**Student:** Take Ga L emission from a GaAs wafer at 5 kV. If I change one condition, can I predict how much escapes absorption?

**Lecturer:** For a model, yes. Take a flat, thick, homogeneous target and count only photons generated directly by the beam. With $z$ the mass depth (density times depth) and $s,h>0$, assume the generation profile

$$\phi(z)\propto e^{-sz}-e^{-s(1+1/h)z}.$$

A photon leaving at take-off angle $\psi$ above the surface survives with probability $e^{-Xz}$, where $X=(\mu/\rho)/\sin\psi$ and $\mu/\rho$ is the mass absorption coefficient. Then

$$\int_0^\infty\phi\,e^{-Xz}\,dz\propto\frac1{s+X}-\frac1{s(1+1/h)+X}.$$

Dividing by the value at $X=0$ gives the emitted fraction, Philibert's factor:

$$f=\frac{1+h}{(1+u)[1+h(1+u)]}=\frac1{(1+u)(1+ku)},$$

with $u=X/s$ and $k=h/(1+h)$.

**Student:** I can't read a trend from that.

**Lecturer:** The mean generation depth is $\bar z=-(df/dX)_{X=0}=(1+k)/s$. Multiplying out,

$$1/f=1+X\bar z+ku^2.$$

So $f$ falls when $u$ or $k$ rises. For the size, use $f_{\rm est}=1/(1+X\bar z)$, which exceeds $f$ by the relative amount $ku^2/(1+X\bar z)$.

**Student:** The voltage isn't even in there.

**Lecturer:** Assume that $h$ is independent of the voltage $V$ and that $1/s\propto(V/V_c)^n-1$ above a threshold $V_c$. Assume also $n=1.7$, $V_c=1.1$ kV, $h=0.1$, $\mu/\rho$ = 1600 cm²/g and, at 5 kV, $s$ = 35000 cm²/g. The results therefore belong to the model, not to GaAs itself. At $\psi$ = 40°, $X\bar z$ = 0.0776. Now reason through each change separately.

**Student:** Lowering the detector to 20° lengthens every exit path by a factor 1.88, so $f$ falls. Doubling $\mu/\rho$ doubles the exponent, so $f$ gets squared.

**Lecturer:** It would for a single depth. But $f(2X)-f(X)^2$ is the variance of $e^{-Xz}$ over the profile, which is positive. So $f$ falls, yet stays above the square, 0.8605.

**Student:** Going to 10 kV should help, though, if it generates more photons.

**Lecturer:** The amplitude of $\phi$ cancels in $f$. What remains is that $\bar z$ grows by a factor 3.43, so $f$ falls. At 3 kV, $\bar z$ is multiplied by 0.372, so $f$ rises.

**Student:** And doubling $h$? Surely that matters as much as doubling $\mu/\rho$.

**Lecturer:** It pushes generation deeper, but through $1+k$, which lies between 1 and 2. Here $\bar z$ grows by just 6.9%, so expect the smallest drop. Now calculate:

| Change | Factor on $X\bar z$ | $f_{\rm est}$ | $f$ | Relative change in $f$ (%) |
|---|---|---|---|---|
| None | 1 | 0.9280 | 0.9276 | 0 |
| $\psi$ to 20° | 1.88 | 0.8727 | 0.8715 | -6.0 |
| $\mu/\rho$ doubled | 2 | 0.8657 | 0.8643 | -6.8 |
| $V$ to 10 kV | 3.43 | 0.7896 | 0.7862 | -15.2 |
| $V$ to 3 kV | 0.372 | 0.9720 | 0.9719 | 4.8 |
| $h$ doubled | 1.07 | 0.9234 | 0.9227 | -0.5 |

Every sign is as predicted, and every estimate lies within 1% of $f$.

**Student:** Then could a lower voltage cancel the lower detector?

**Lecturer:** Yes. At fixed $h$, $f$ depends on $u$ alone, so hold $[(V/V_c)^n-1]/\sin\psi$ constant. At 20°, a voltage of 3.58 kV restores $f$ = 0.9276.

The voltage $V$ runs from the threshold to 10 kV in the plot of the model's $f$ at both take-off angles, with $h$ = 0.1 and $\mu/\rho$ = 1600 cm²/g held fixed. Both curves start from 1 at $V_c$, and the one for 20° falls faster. It reaches the original value of $f$ already at 3.58 kV, while the curve for 40° reaches it at 5 kV.

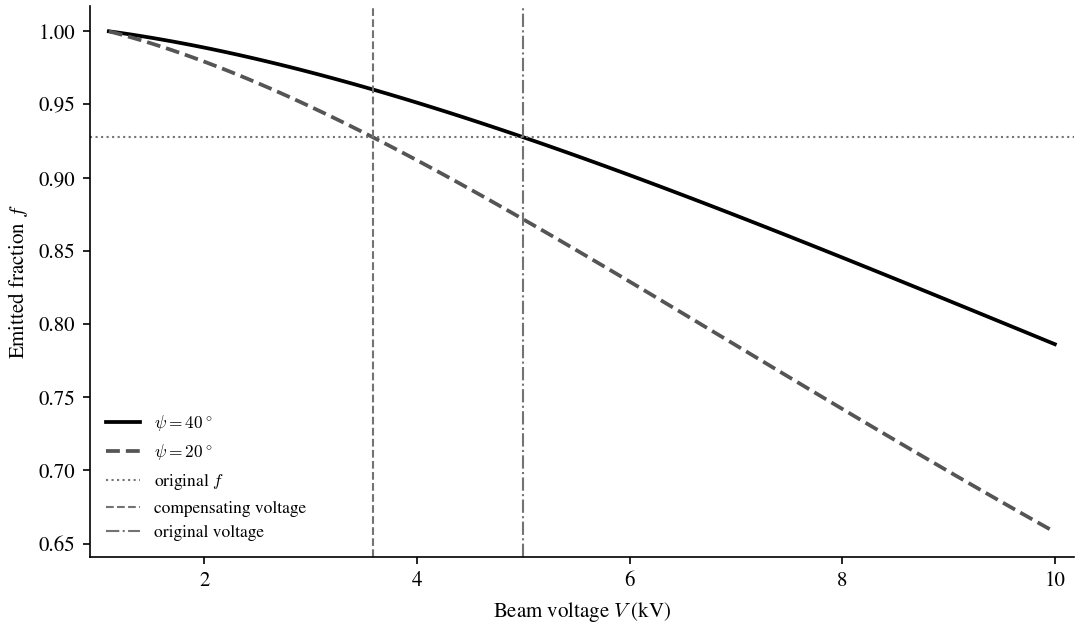

